Your electron doesn't jump near the middle of the transfer; the jump comes from reading its position with too few $k$-points. Follow it across one isolated two-site molecule in a chain with lattice constant $a$, as its weight $p$ on site 2 grows from 0 to 1. The sites are $0.9a$ apart, and $N$ is the number of links in the string across the Brillouin zone.

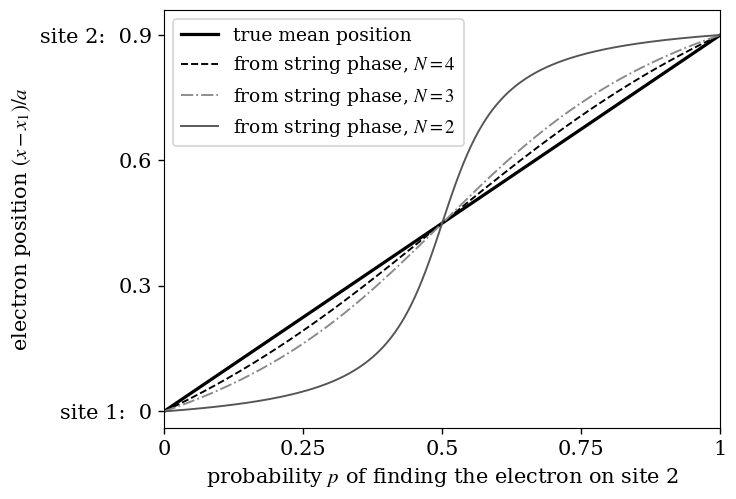

Between $p=0.4$ and $p=0.6$, the electron's mean position advances by $0.2\times0.9a=0.18a$. Read the rise of the thin solid curve over the same interval: it is about three times as large.

Apart from a common phase, each link's overlap is $(1-p)+p\,e^{-i\alpha}$, with $\alpha=2\pi(0.9)/N$. Picture two arrows of lengths $1-p$ and $p$. For $N=2$ they are $162^\circ$ apart, nearly opposite, so their sum follows the longer one and swings round quickly when the lengths become equal. For $N=4$ the angle is $81^\circ$, and the sum turns much more evenly.

Now stop the electron where all four curves meet between the end points. Its charge is symmetric about its mean there, so even $N=2$ gives the right position. Don't test your mesh at that point: choose a lopsided charge, where changing $N$ changes the answer.